# Grid error of source-drain tunnelling: comments in the margin

**1. On "a heavy-hole subband on a grid".** Take one isolated parabolic subband with effective mass $m$ along the channel. Hole energy $E$ counts downwards from the subband edge in the source, so a hole obeys the equation of a particle with positive mass. On sites $x_j=ja$ the second difference gives

$$-t(\psi_{j+1}-2\psi_j+\psi_{j-1})+V_j\psi_j=E\psi_j,\qquad t=\frac{\hbar^2}{2ma^2}.$$

The sites $j=1,\dots,N$ carry the barrier $V_0>E$, and all others have $V_j=0$. Each site stands for a cell of width $a$, so the barrier length is $L=Na$. The continuum wave numbers are

$$k=\frac{\sqrt{2mE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m(V_0-E)}}{\hbar}.$$

The numbers below belong to a model of a silicon p-channel with spacing 0.2 nm and 40 barrier sites, hence $L=$ 8 nm. The assumed parameters are a mass of 0.5 free-electron masses, a hole energy $E=$ 0.05 eV and a barrier top 0.4 eV above that energy. They give $\kappa=$ 2.29 nm$^{-1}$ and $\kappa a=$ 0.458.

**2. On "the decay constant changes".** Inside the barrier put $\psi_j\propto e^{-\kappa_a ja}$. The difference equation becomes

$$2\cosh(\kappa_a a)-2=\kappa^2a^2.$$

The left side equals $4\sinh^2(\kappa_a a/2)$, so

$$\kappa_a=\frac{2}{a}\,\mathrm{asinh}\frac{\kappa a}{2}=\kappa\left(1-\frac{\kappa^2a^2}{24}+\frac{3\kappa^4a^4}{640}-\dots\right).$$

Since $\mathrm{asinh}\,y<y$ for $y>0$, the grid wave decays more slowly than the continuum wave. In the model $\kappa_a=$ 2.27 nm$^{-1}$.

**3. A wrong attempt at the transmission.** The argument in this comment is false and ends in a wrong answer.

> *Line 1.* The grid lowers the decay constant by $\kappa-\kappa_a\approx\kappa^3a^2/24$.
>
> *Line 2.* The wave shrinks by $e^{-\kappa L}$ across the continuum barrier and by $e^{-\kappa_aL}$ across the grid barrier, so the transmissions are $T\propto e^{-\kappa L}$ and $T_a\propto e^{-\kappa_aL}$.
>
> *Line 3.* Hence the grid overestimates the transmission by
> $$\frac{T_a}{T}\approx\exp\left(\frac{\kappa^3a^2L}{24}\right)\quad\text{(wrong)}.$$

For the model this wrong answer is a factor of 1.17.

**4. The symptom.** Compute $T_a$ by inverting the Green function matrix of comment 6, and compare it with the continuum transmission $T$ of comment 7. Do this for 20 and for 40 barrier sites at the same spacing and energy. Any factor in $T_a/T$ that does not depend on length cancels when the two ratios are divided.

Between the two lengths, $T_a/T$ grows by a factor of 1.170. The wrong answer predicts a growth of 1.083. The logarithm of the computed growth is 1.95 times the predicted logarithm.

The series in line 1 is not the cause of this discrepancy. With the unexpanded difference $(\kappa-\kappa_a)\Delta L$ as the predicted logarithm, where $\Delta L$ is the added length, the quotient is 2.0000. A factor of two is missing from the exponent.

**5. The faulty line.** It is line 2. Its first half concerns an amplitude, and its second half concerns a ratio of currents. With identical leads on both sides, incoming and transmitted waves have the same velocity, so $T=|\psi_{\rm out}|^2/|\psi_{\rm in}|^2$. The square doubles the decay rate:

$$T\propto e^{-2\kappa L},\qquad T_a\propto e^{-2\kappa_aL}.$$

In a Green function solver the same distinction separates the matrix element $G_{1N}$, which carries one factor $e^{-\kappa_aL}$, from the transmission, which contains $|G_{1N}|^2$.

**6. The mended derivation, on the grid.** In the leads write $\phi$ for the phase advance per site. Then

$$E=2t(1-\cos\phi),\qquad 4\sin^2\frac{\phi}{2}=k^2a^2,\qquad 0<ka<2.$$

An outgoing wave in the right lead has $\psi_{N+1}=e^{i\phi}\psi_N$. The term $-t\psi_{N+1}$ therefore acts as a self-energy $\Sigma=-te^{i\phi}$ on site $N$. By symmetry the left lead puts the same self-energy on site 1. The broadening of each contact is $\Gamma=-2\,\mathrm{Im}\,\Sigma=2t\sin\phi$, and the transmission is

$$T_a=\Gamma^2|G_{1N}|^2,\qquad G=(E-H-\Sigma)^{-1}=-\frac{B^{-1}}{t}.$$

With $\theta=\kappa_aa$, the matrix $B$ has $2\cosh\theta$ on its diagonal and $-1$ beside it. Its two corner diagonal elements are reduced by $e^{i\phi}$.

Let $D_n$ be the determinant of the $n\times n$ matrix without the corner terms. Expansion along the last row gives $D_n=2\cosh\theta\,D_{n-1}-D_{n-2}$ with $D_0=1$ and $D_1=2\cosh\theta$, so

$$D_n=\frac{\sinh[(n+1)\theta]}{\sinh\theta}.$$

For $N\ge2$ the corner terms then give

$$\det B=D_N-2e^{i\phi}D_{N-1}+e^{2i\phi}D_{N-2}.$$

The cofactor that belongs to $(B^{-1})_{1N}$ is 1, so $T_a=4\sin^2\phi/|\det B|^2$.

Now use $D_N+D_{N-2}=2\cosh\theta\,D_{N-1}$ and $D_N-D_{N-2}=2\cosh N\theta$. Taking $e^{i\phi}$ out of the determinant leaves

$$|\det B|^2=4D_{N-1}^2(\cosh\theta\cos\phi-1)^2+4\sin^2\phi\cosh^2N\theta.$$

Write $\cosh^2N\theta=1+\sinh^2\theta\,D_{N-1}^2$ and apply the identity

$$(\cosh\theta\cos\phi-1)^2+\sin^2\phi\sinh^2\theta=(\cosh\theta-\cos\phi)^2.$$

The result is

$$\frac1{T_a}=1+\frac{(\cosh\theta-\cos\phi)^2}{\sin^2\phi\,\sinh^2\theta}\,\sinh^2N\theta.$$

The dispersion relations turn the three lattice functions into

$$\cosh\theta-\cos\phi=\tfrac12(k^2+\kappa^2)a^2,$$

$$\sin^2\phi=k^2a^2\left(1-\frac{k^2a^2}{4}\right),\qquad \sinh^2\theta=\kappa^2a^2\left(1+\frac{\kappa^2a^2}{4}\right).$$

Therefore

$$\frac1{T_a}=1+\frac{(k^2+\kappa^2)^2}{4k^2\kappa^2\,C}\sinh^2\kappa_aL,\qquad C=\left(1-\frac{k^2a^2}{4}\right)\left(1+\frac{\kappa^2a^2}{4}\right).$$

**7. The mended derivation, the comparison.** Matching $\psi$ and $\psi'$ at both faces of the continuum barrier gives

$$\frac1T=1+\frac{(k^2+\kappa^2)^2}{4k^2\kappa^2}\sinh^2\kappa L.$$

For a thick barrier the terms with $\sinh^2$ dominate the 1 in both formulas, and $\sinh^2z$ tends to $e^{2z}/4$. Hence

$$\frac{T_a}{T}\to C\,e^{2(\kappa-\kappa_a)L}.$$

Inserting the series of comment 2 gives the exponential part

$$e^{2(\kappa-\kappa_a)L}\approx\exp\left(\frac{\kappa^3a^2L}{12}\right).$$

This is the grid error that accumulates with length. The factor $C$ comes from the two interfaces and does not grow with $L$.

The logarithm $\ln(T_a/T)$ is plotted against the barrier length $L$, with the spacing fixed at 0.2 nm, the mass at 0.5 free-electron masses, the hole energy at 0.05 eV and the barrier top 0.4 eV above it. The curve from the two full formulas runs almost parallel to the mended leading exponent and lies slightly above it because of $C$. The wrong exponent of comment 3 rises only half as steeply as the mended one, so it falls further behind as the barrier gets longer.

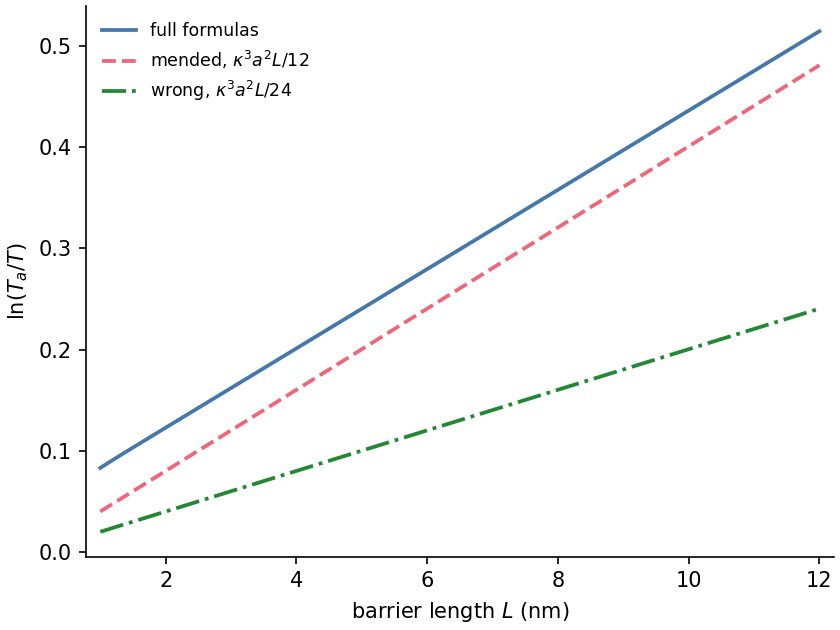

**8. On "for small $\kappa a$".** A small $\kappa a$ makes the relative error of the exponent small, but its absolute error is multiplied by $L$. For $u>0$, Taylor's theorem gives

$$1-\frac u2<(1+u)^{-1/2}<1-\frac u2+\frac{3u^2}{8}.$$

Setting $u=y^2$ and integrating over $y$ from 0 to $\kappa a/2$ bounds the inverse hyperbolic sine, and with it the exponent:

$$\frac{\kappa^3a^2L}{12}-\frac{3\kappa^5a^4L}{320}<2(\kappa-\kappa_a)L<\frac{\kappa^3a^2L}{12}.$$

The leading formula thus needs $3\kappa^5a^4L/320\ll1$ if it is to give the exponential factor itself with a small relative error. In the model this quantity is 0.00758.

**9. The size of the error in the model p-channel.** The continuum transmission is 1.90 × 10⁻¹⁶, and the Green function matrix gives 2.71 × 10⁻¹⁶. The factors compare as follows.

| Quantity | Value |
|---|---:|
| Wrong answer, $\exp(\kappa^3a^2L/24)$ | 1.17 |
| Mended leading factor, $\exp(\kappa^3a^2L/12)$ | 1.38 |
| Unexpanded factor, $\exp[2(\kappa-\kappa_a)L]$ | 1.37 |
| Interface factor, $C$ | 1.05 |
| Ratio from the matrix, $T_a/T$ | 1.43 |

The slip reports an exponential excess of 17.4%, where the mended leading formula gives 37.8%. Dividing the solver's transmission by the wrong factor leaves it 1.22 times the continuum value. Dividing by the mended leading factor leaves 1.04 times that value. Dividing by $C\,e^{2(\kappa-\kappa_a)L}$ recovers the continuum value in the thick-barrier limit.

**10. On "choose a fine enough grid".** Let the exponential factor be allowed to reach $f>1$. The upper bound in comment 8 shows that the spacing

$$a_f=\sqrt{\frac{12\ln f}{\kappa^3L}}$$

keeps it below $f$. For $f=$ 1.05 the model gives $a_f=$ 0.0780 nm. The wrong exponent would allow a spacing larger by $\sqrt2$, namely 0.110 nm. At that spacing the mended leading factor is $f^2=$ 1.1025.

**11. On "the barrier length".** The comparison depends on $L=Na$. Suppose someone takes the distance between the first and last raised sites, $(N-1)a$, as the continuum length. The continuum transmission of a thick barrier then rises by $e^{2\kappa a}$, and the ratio $T_a/T$ falls by the same factor. In the model it becomes 0.572, which is below 1. The grid then seems to suppress tunnelling, although $\kappa_a<\kappa$. A length error of one cell has reversed the apparent sign of the grid error.

**12. On "a barrier that is not flat".** Let the potential vary so slowly that the leading transmission exponent is $-2\int\kappa_a(x)\,dx$ between the turning points. These points are the same on the grid and in the continuum, because $\kappa_a=0$ where $\kappa=0$. The leading grid factor becomes

$$\exp\left(\frac{a^2}{12}\int\kappa^3(x)\,dx\right).$$

For a parabolic barrier, $\kappa^2(x)=\kappa_0^2(1-4x^2/L^2)$ with $|x|<L/2$, the integral is $3\pi\kappa_0^3L/16$. The factor is therefore

$$\exp\left(\frac{\pi\kappa_0^3a^2L}{64}\right).$$

If $\kappa_0$ and $L$ take the model's flat-barrier values, this factor is 1.21, compared with 1.38 for the flat barrier. The factor two between amplitude and transmission is already contained in both exponents.